Dear colleague,

Whether you describe the central atom of a tetrahedral hydride by pure s and p functions or by sp³ hybrids, you obtain the same Hartree-Fock energy, orbital energies and expectation values. I will prove this for any invertible change of basis, then solve a small model in both descriptions so that you can see which numbers move.

The general statement

I assume fixed nuclei, a closed shell of N electrons and a row χ of finitely many linearly independent basis functions. S is their overlap matrix, H is the matrix of the one-electron Hamiltonian, and † denotes the conjugate transpose. For an electron interaction w the two-electron integrals are

(mn|kl) = ∫∫ χₘ*(1) χₙ(1) w(1,2) χₖ*(2) χₗ(2) d1 d2.

The orbitals are χC. The N/2 occupied columns Cₒ define the density matrix P = 2CₒCₒ†. With ε the diagonal matrix of orbital energies, the Roothaan-Hall equations, the Fock matrix and the electronic energy are

FC = SCε,  C†SC = 1,  (1)

Fₘₙ = Hₘₙ + Σₖₗ Pₖₗ [(mn|lk) − ½(mk|ln)],  (2)

E = ½ Tr P(H + F).  (3)

Now take χ′ = χA, with A square and invertible. The matrix O of any one-electron operator, S and H included, becomes O′ = A†OA. Each two-electron integral likewise acquires a factor A* for each conjugated function and a factor A for each of the other two. Keeping the orbitals fixed, χ′C′ = χC, requires

C′ = A⁻¹C,  P′ = A⁻¹P(A⁻¹)†.  (4)

Insert P′ and the new integrals in (2). In both the Coulomb and the exchange term, the factors on the summed indexes combine into AP′A† = P. The factors on m and n remain, so

F′ = A†FA,  F′C′ − S′C′ε = A†(FC − SCε).

Since also C′†S′C′ = C†SC, the self-consistent solutions in the two bases correspond one to one, with the same ε. Moreover,

P′O′ = A⁻¹(PO)A.  (5)

This is a similarity transformation, so every expectation value Tr PO is invariant, and by the same step for F so is E. In particular PS keeps its trace N and its eigenvalues, which are 2 and 0 because (1) gives (PS)² = 2PS.

The model

Four hybrids with one bonding partner each call for eight functions. I therefore take a model hydride of the silane type with N = 8 valence electrons. All its parameters are assumed, and the results belong to the model.

The centre carries orthonormal functions φ = (s, p₁, p₂, p₃), with the p functions along the Cartesian axes. The hydrogens carry g = (g₁, g₂, g₃, g₄), assumed orthonormal and uncoupled among themselves. Define the symmetric matrix T, with T² = 1, by its rows:

½(1, 1, 1, 1)
½(1, 1, −1, −1)
½(1, −1, 1, −1)
½(1, −1, −1, 1)

Hydrogen k lies in the direction given by the last three entries of column k. The φ–φ block of H is diag(αₛ, αₚ, αₚ, αₚ), and its g–g block is αₕ times the unit matrix. The φ–g blocks of H and S are diag(βₛ, βₚ, βₚ, βₚ)T and diag(σₛ, σₚ, σₚ, σₚ)T.

I assume a constant interaction, w = U. Then (mn|kl) = U Sₘₙ Sₖₗ in any basis, and (2) and (3) become

F = H + U[S Tr(PS) − ½SPS],  E = Tr PH + 28U.  (6)

The energy is thus lowest when we fill the four lowest solutions of Hc = eSc. For an occupied vector SPSc = 2Sc, and for an empty one SPSc = 0. These vectors therefore solve (1) self-consistently, with

ε = e + 7U (occupied),  ε = e + 8U (empty).  (7)

Solution with pure s and p

Each of the four combinations ḡ = gT couples to one central function. We get one 2×2 problem for s and three identical ones for p. With the label s or p suppressed, each has the secular equation

f(e) = (α − e)(αₕ − e) − (β − eσ)² = 0,

whose roots are

e± = {M ± √[M² − (1 − σ²)(ααₕ − β²)]}/(1 − σ²),  M = ½(α + αₕ) − βσ.

The lower orbital is xφ + yḡ, with

x = 1/√(1 + 2σr + r²),  y = rx,  r = (e₋ − α)/(β − e₋σ).

I assume αₛ = −50 eV, αₚ = −43 eV, αₕ = −46 eV, βₛ = −30 eV, βₚ = −22 eV, σₛ = 0.5, σₚ = 0.4 and U = 5 eV. They give

s: e₋ = -52.33 eV, e₊ = -35.67 eV, x = 0.712, y = 0.432;
p: e₋ = -47.76 eV, e₊ = -37.24 eV, x = 0.446, y = 0.734.

Both lower roots lie below both upper ones, so the lower orbitals are filled and

E = 2e₋(s) + 6e₋(p) + 28U = -251.22 eV.

The φ–φ block of P is diag(2xₛ², 2xₚ², 2xₚ², 2xₚ²).

Solution with hybrids

Leave g alone and replace φ by η = φKT, where K = diag(a, b, b, b) with a, b > 0. Thus A = diag(KT, 1), and

ηₖ = ½[a s + b(±p₁ ± p₂ ± p₃)]

points at hydrogen k. The choice a = b = 1 gives the orthonormal sp³ hybrids. To include a non-unitary A, I also take a = √2 and b = √(2/3), which gives normalised "skew" hybrids with mutual overlap (a² − b²)/4 = 1/3.

Write [u, v] for T diag(u, v, v, v) T. This matrix has diagonal entries (u + 3v)/4 and off-diagonal entries (u − v)/4. The blocks that contain hybrids are

η–η: H′ = [a²αₛ, b²αₚ],  S′ = [a², b²];
η–g: H′ = [aβₛ, bβₚ],  S′ = [aσₛ, bσₚ].

We can solve this problem afresh. The rows of T are eigenvectors of every [u, v], with eigenvalue u for the first row and v for the others, so H′ − eS′ splits into four 2×2 blocks. The first has diagonal entries a²(αₛ − e) and αₕ − e, and off-diagonal entry a(βₛ − eσₛ). The other three have b and the p parameters instead. Hence

det(H′ − eS′) = a²b⁶ fₛ(e) fₚ(e)³.

The prefactor is |det A|² and moves no root, so (6) and (7) return the same E and ε. The normalised lower vectors are (xₛ/a, yₛ) and (xₚ/b, yₚ), and the η–η block of P′ is [2xₛ²/a², 2xₚ²/b²]. Because (KT)⁻¹ = TK⁻¹, this is just what (4) demands.

The numbers compared

In each column below I have built F from that basis's own 8×8 matrices S, H and P, and diagonalised (1) numerically. Indexes 1 and 2 on matrix elements mean s and p₁, or η₁ and η₂.

Quantity | pure s, p | sp³ | skew
S₁₂ | 0 | 0 | 1/3
F₁₁ (eV) | -14.30 | -7.88 | -10.02
F₁₂ (eV) | 0 | -2.14 | -6.19
P₁₁ | 1.013 | 0.552 | 0.575
Tr P | 5.813 | 5.813 | 5.904
(PS)₁₁ | 1.320 | 0.825 | 0.825
Tr PS | 8.000 | 8.000 | 8.000
Occupied ε, single (eV) | -17.33 | -17.33 | -17.33
Occupied ε, triple (eV) | -12.76 | -12.76 | -12.76
E (eV) | -251.22 | -251.22 | -251.22

The last four rows are the invariants of the general statement. Tr P survives the step to sp³ because that A is unitary, which makes the rules for P and for operators coincide. The skew basis separates the rules: if you used A†PA in place of P′, you would count 10.47 electrons instead of 8.

The step from sp³ to skew hybrids can be made continuously, since a² = 1 + 3S₁₂ and b² = 1 − S₁₂ give normalised hybrids of mutual overlap S₁₂, with sp³ at 0 and the skew set at 1/3. In the plot I follow two Fock elements and the occupied orbital energies along this family, with all parameters of the model fixed. You see F₁₁ and F₁₂ fall linearly from their sp³ values of -7.88 and -2.14 eV, while the orbital energies stay at -17.33 and -12.76 eV.

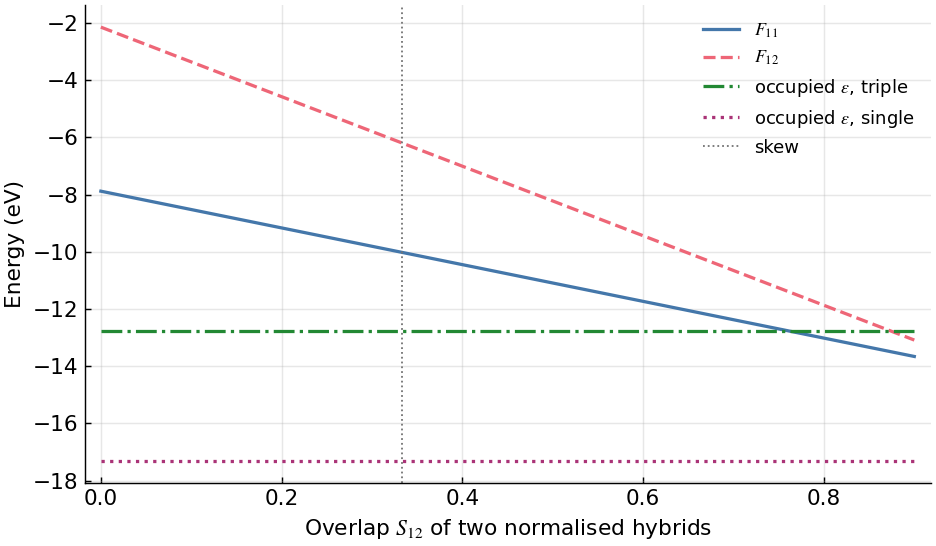

What this means for your data

By Koopmans' theorem, with the remaining orbitals frozen, the ionization energies are −ε. The four equivalent hybrids have equal diagonal Fock elements, yet the model has two valence ionization energies, 12.76 eV (threefold) and 17.33 eV, in every one of these bases. Such a spectrum cannot decide between hybrids and pure functions.

The Mulliken population of an atom is the sum of the diagonal elements of PS over its functions. Hybridising within one atom transforms that atom's block of PS by similarity and preserves the sum. Each 2×2 problem contributes 2x(x + σy) to the centre, for a total of 3.30 electrons in all three bases.

Mixing functions of different atoms can change it. Replace each ḡ by (ḡ − σφ)/√(1 − σ²), which makes the whole basis orthonormal. The coefficient of φ becomes x + σy, its contribution becomes 2(x + σy)², and the total is 5.01. With an assumed core charge of +4, the charge assigned to the centre goes from +0.70 to -1.01 elementary charges. It has changed sign while the orbitals, the electron density and the energy have stayed the same.